# Photocurrent-limited copper plating on p-type silicon

**Student:** I have been given this growth speed for copper on illuminated p-type silicon:

$$v=\frac{V_m eP}{nF}\left[1-\frac{e^{-aW}}{1+aL}\right].$$

It has an exponential from optics and a fraction from diffusion. Which premises join the two?

**Lecturer:** Measure the depth $x$ into the silicon from its surface with the bath. Then take these premises.

1. $P$ is the number of photons per area and time that enter the silicon, so reflected light is already subtracted. The silicon fills the half-space $x>0$, and the absorption coefficient is $a$. Each absorbed photon makes one electron-hole pair, so pairs appear at the rate $aPe^{-ax}$ per volume. The integral of this rate over all depths is $P$.
2. For $0<x<W$ there is a depletion layer without recombination. Its field carries every electron to the surface.
3. For $x>W$ there is no field. Electrons diffuse with coefficient $D$ and recombine with a fixed lifetime $\tau$, which gives the diffusion length $L=\sqrt{D\tau}$. Thermal generation is left out, so there is no dark current.
4. The electron density $u$ is zero at $x=W$ and stays bounded deep in the silicon. The state is steady.
5. Every electron that reaches the surface reduces metal ions. There is no side reaction and no surface recombination, and the bath delivers enough ions.

**Student:** Why would the field push electrons towards the bath and not away from it?

**Lecturer:** In depleted p-type silicon the charge left behind is that of the negative acceptors, with density $N_a$. With permittivity $\varepsilon$ and zero field at $x=W$, Gauss's law gives

$$E(x)=\frac{eN_a}{\varepsilon}(W-x).$$

This field points into the silicon, so the force $-eE$ on an electron points to the surface. Integrating $E$ over the layer gives the band bending as a voltage, $\phi=eN_aW^2/(2\varepsilon)$, and hence

$$W=\sqrt{\frac{2\varepsilon\phi}{eN_a}}.$$

**Student:** And the prefactor? It contains both $e$ and $F$, which looks like one constant too many.

**Lecturer:** They combine. If $J$ electrons arrive per area and time, the current density has magnitude $eJ$. One mole of deposit takes the charge $nF$ and fills the molar volume $V_m$, so $v=V_meJ/(nF)$. Since $F/e$ is the Avogadro constant, this is the volume per atom times the number of atoms deposited per area and time. For $\mathrm{Cu^{2+}}+2e^-\to\mathrm{Cu}$, $n=2$. What remains is to find the collected fraction $\eta=J/P$.

## Two functions are enough

**Student:** The neutral region is a continuum. Don't I need a fine grid of sites to solve it?

**Lecturer:** No, two basis functions do it. Beyond the depletion edge the balance of diffusion, recombination and generation is

$$D\frac{d^2u}{dx^2}-\frac{u}{\tau}+aPe^{-ax}=0 .$$

Set $y=(x-W)/L$ and $\kappa=aL$, and write the density as

$$u=u_0f(y),\qquad u_0=\frac{aL^2Pe^{-aW}}{D}.$$

The balance and the two boundary conditions become

$$f''-f=-e^{-\kappa y},\qquad f(0)=0,\qquad f\ \text{bounded}.$$

Now try one function with the shape of the light and one with the shape of diffusion:

$$f=A\,e^{-\kappa y}+B\,e^{-y}.$$

The second function satisfies $f''-f=0$ by itself. Matching the coefficient of $e^{-\kappa y}$ and imposing $f(0)=0$ gives a two-by-two problem:

$$\begin{pmatrix}\kappa^2-1&0\\1&1\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=\begin{pmatrix}-1\\0\end{pmatrix}.$$

For $\kappa\neq1$ its solution is

$$B=-A=\frac{1}{\kappa^2-1},\qquad f=\frac{e^{-y}-e^{-\kappa y}}{\kappa^2-1}.$$

**Student:** Could one exponential do the job?

**Lecturer:** A single term $Ce^{-qy}$ has the value $C$ at the edge. The condition $f(0)=0$ forces $C=0$, and then nothing balances the light. So two is the smallest number of exponentials.

**Student:** But you guessed the form. How do you know that no other solution exists?

**Lecturer:** Subtract two bounded solutions. Their difference obeys $f''-f=0$, so it is a multiple of $e^{-y}$, because $e^{y}$ is unbounded. It also vanishes at $y=0$, so the multiple is zero. The two-function solution is therefore the solution of the continuum problem, without truncation.

**Student:** Then give me the current.

**Lecturer:** The diffusion flux towards the surface at the edge is $D\,du/dx$. The slope there is

$$f'(0)=-\kappa A-B=\frac{\kappa-1}{\kappa^2-1}=\frac{1}{1+\kappa}.$$

Restoring the units gives

$$J_{\rm diff}=\frac{Du_0}{L}f'(0)=Pe^{-aW}\frac{aL}{1+aL}.$$

The depletion layer absorbs $P(1-e^{-aW})$, and all of those electrons are collected. The sum is

$$J=P(1-e^{-aW})+Pe^{-aW}\frac{aL}{1+aL}
=P\left[1-\frac{e^{-aW}}{1+aL}\right].$$

Multiplying by $V_me/(nF)$ gives your growth speed.

## Two objections to the solution

**Student:** Your coefficients blow up at $\kappa=1$. Does the plating rate blow up too?

**Lecturer:** No. At $\kappa=1$ the two exponentials coincide, so they no longer span two directions. The limit of their combination is

$$\lim_{\kappa\to1}f=\tfrac12\,y\,e^{-y}.$$

This function satisfies the equation and both boundary conditions. Its slope at the edge is $1/2$, which is also the value of $1/(1+\kappa)$ there. The divergence belongs to the coordinates $A$ and $B$, not to the current.

**Student:** I still distrust $u=0$ at the edge. How can electrons cross a plane where there are none?

**Lecturer:** The diffusion flux is set by the slope of the density, and the slope is not zero. You can also replace the condition by a finite removal speed $S$, with $D\,du/dx=Su$ at the edge. With $\sigma=SL/D$ this reads $f'(0)=\sigma f(0)$. The coefficient $A$ stays the same, and the edge condition gives

$$B=-A\,\frac{\kappa+\sigma}{1+\sigma},\qquad f'(0)=\frac{\sigma}{1+\sigma}\,\frac{1}{1+\kappa}.$$

So a finite removal speed multiplies the diffusion part by $\sigma/(1+\sigma)$. As $\sigma\to\infty$ the factor tends to 1 and the edge density tends to zero. That limit is the fourth premise.

## Numbers for the model

**Student:** Put in red light and copper.

**Lecturer:** Let light of vacuum wavelength 633 nm enter the silicon with an irradiance of 100 W/m². The photon energy is 1.96 eV, which exceeds the compiled silicon gap of 1.12 eV (Wing, 2021). Dividing the irradiance by the photon energy gives $P=$ 3.19 × 10¹⁶ cm⁻² s⁻¹.

For the depletion layer I use the compiled static dielectric constant 11.7 (Ioffe Institute). The other parameters are assumed, so the resulting rates belong to this model:

- acceptor density $N_a=$ 10¹⁵ cm⁻³ (assumed)
- band bending $\phi=$ 0.6 V (assumed)
- absorption coefficient $a=$ 4000 cm⁻¹ (assumed)
- diffusion length $L=$ 10000 nm (assumed)
- diffusion coefficient $D=$ 30 cm²/s (assumed)
- molar volume of the deposit $V_m=$ 7 cm³/mol (assumed)

These give $W=$ 881 nm, $aW=$ 0.352 and $\kappa=aL=$ 4. The two-by-two problem then has the solution $A=$ −0.0667 and $B=$ 0.0667, and the slope at the edge is $f'(0)=$ 0.200.

**Student:** You fixed the lifetime on the grounds that there are few electrons. Is that consistent with this solution?

**Lecturer:** The premise was a fixed lifetime, and a low electron density is the condition I attach to it. Setting $f'(y)=0$ puts the largest density at

$$y_*=\frac{\ln\kappa}{\kappa-1}.$$

There $u=$ 9.41 × 10¹⁰ cm⁻³, which is less than a thousandth of $N_a$. The model's solution meets the condition. The coefficient $D$ enters this density, but it cancels from the plating rate at fixed $L$.

## Comparison with the general statement

**Student:** All this used an exponential light profile and a form of solution chosen to suit it. I want a check that doesn't use $A$ and $B$.

**Lecturer:** Take any integrable generation profile $g(y)$ in the neutral region, so that $f''-f=-g$, with $f(0)=0$ and with $f$ and $f'$ bounded. Multiply by $e^{-y}$ and integrate by parts twice:

$$\int_0^\infty g\,e^{-y}\,dy
=-\Big[e^{-y}(f'+f)\Big]_0^\infty=f'(0).$$

An electron made at a distance $s$ beyond the edge therefore contributes with weight $e^{-s/L}$. This weight is its probability of collection. In the depletion layer the probability is 1 by premise. For the light profile at hand,

$$\eta=\int_0^W ae^{-ax}\,dx+\int_W^\infty ae^{-ax}e^{-(x-W)/L}\,dx
=1-\frac{e^{-aW}}{1+aL}.$$

The table sets the two routes side by side. The left column uses the solved coefficients, and the right column uses numerical integration of the collection probability.

| Quantity | Two functions | Collection integral |
|---|---:|---:|
| Fraction from the depletion layer | 0.297 | 0.297 |
| Fraction from the neutral region | 0.562 | 0.562 |
| Total fraction $\eta$ | 0.859 | 0.859 |
| Growth speed in nm/s | 1.59 | 1.59 |

The closed formula gives $\eta=$ 0.859 and $v=$ 1.59 nm/s. The photocurrent density is $eP\eta=$ 43.9 A/m².

**Student:** Where are the missing electrons?

**Lecturer:** They recombine in the neutral region. Integrating $u/\tau$ over that region, with $\tau=L^2/D$, gives

$$\int_W^\infty\frac{u}{\tau}\,dx=\frac{Du_0}{L}\int_0^\infty f\,dy
=\frac{Du_0}{L}\,\frac{1}{\kappa(1+\kappa)}
=\frac{Pe^{-aW}}{1+aL}.$$

This is the term subtracted in the formula, multiplied by $P$. Its first factor, $e^{-aW}$, is the fraction of photons that pass the depletion layer. Its second factor, $1/(1+aL)$, is the fraction of the electrons made beyond it that recombine.

The depletion layer and the neutral region are compared here by what each adds to the collected fraction $\eta$ as $a$ varies, with $W=$ 881 nm and $L=$ 10000 nm held fixed. The neutral region supplies the larger part when absorption is weak, and the depletion layer does when it is strong. The neutral part passes through a maximum, but the total keeps rising towards 1.

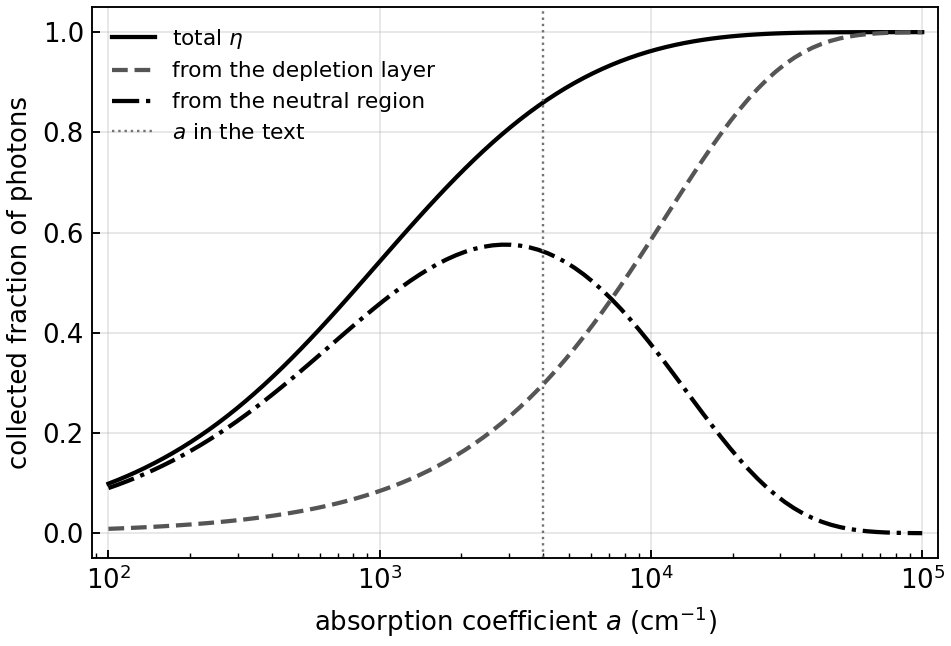

## What the formula says about control

**Student:** Then I can apply more voltage and plate as fast as I like.

**Lecturer:** The fraction $\eta$ cannot exceed 1, so at fixed $P$ the speed cannot exceed $V_meP/(nF)$. In this model that ceiling is 1.85 nm/s. Suppose the band bending is made four times as large, with $P$, $a$ and $L$ fixed. Then $W$ doubles, and the lost fraction is multiplied by $e^{-aW}$. The collected fraction rises from 0.859 to 0.901.

**Student:** Would it be better to lengthen $L$ than to widen $W$?

**Lecturer:** Compare equal small increases. The derivatives are

$$\frac{\partial\eta}{\partial W}=\frac{ae^{-aW}}{1+aL},\qquad
\frac{\partial\eta}{\partial L}=\frac{ae^{-aW}}{(1+aL)^2}.$$

Their ratio is $1+aL$, which is 5 here. A nanometre added to $W$ therefore gains more than a nanometre added to $L$, by that factor.

**Student:** One last complaint. If the light comes through the bath, the copper itself shades the silicon. How can the speed stay constant?

**Lecturer:** It stays constant as long as $P$ does, and $P$ is the flux that enters the silicon. Add shading as a further premise: a uniform deposit of thickness $h$ reduces that flux by the factor $e^{-bh}$. Keep $\eta$, the reflection loss and the complete use of electrons for reduction unchanged. With $v_0$ the speed on the bare surface,

$$\frac{dh}{dt}=v_0e^{-bh},\qquad h(0)=0,
\qquad h(t)=\frac1b\ln(1+bv_0t).$$

The solution follows from integrating $e^{bh}\,dh=v_0\,dt$. For an assumed attenuation coefficient $b=$ 0.05 nm⁻¹, the thickness after 60 s is 35.1 nm. Constant speed would give 95.5 nm.

**Student:** So the formula gives the speed at each moment, and I must insert the photon flux of that moment.

**Lecturer:** Yes, if the electron density follows the flux quasi-steadily, which the shading calculation also assumes. Under the stated premises,

$$v(t)=\frac{V_meP(t)}{nF}\left[1-\frac{e^{-aW}}{1+aL}\right].$$

The light sets the supply of electrons, the bracket gives the fraction collected, and $n$ converts electrons into atoms.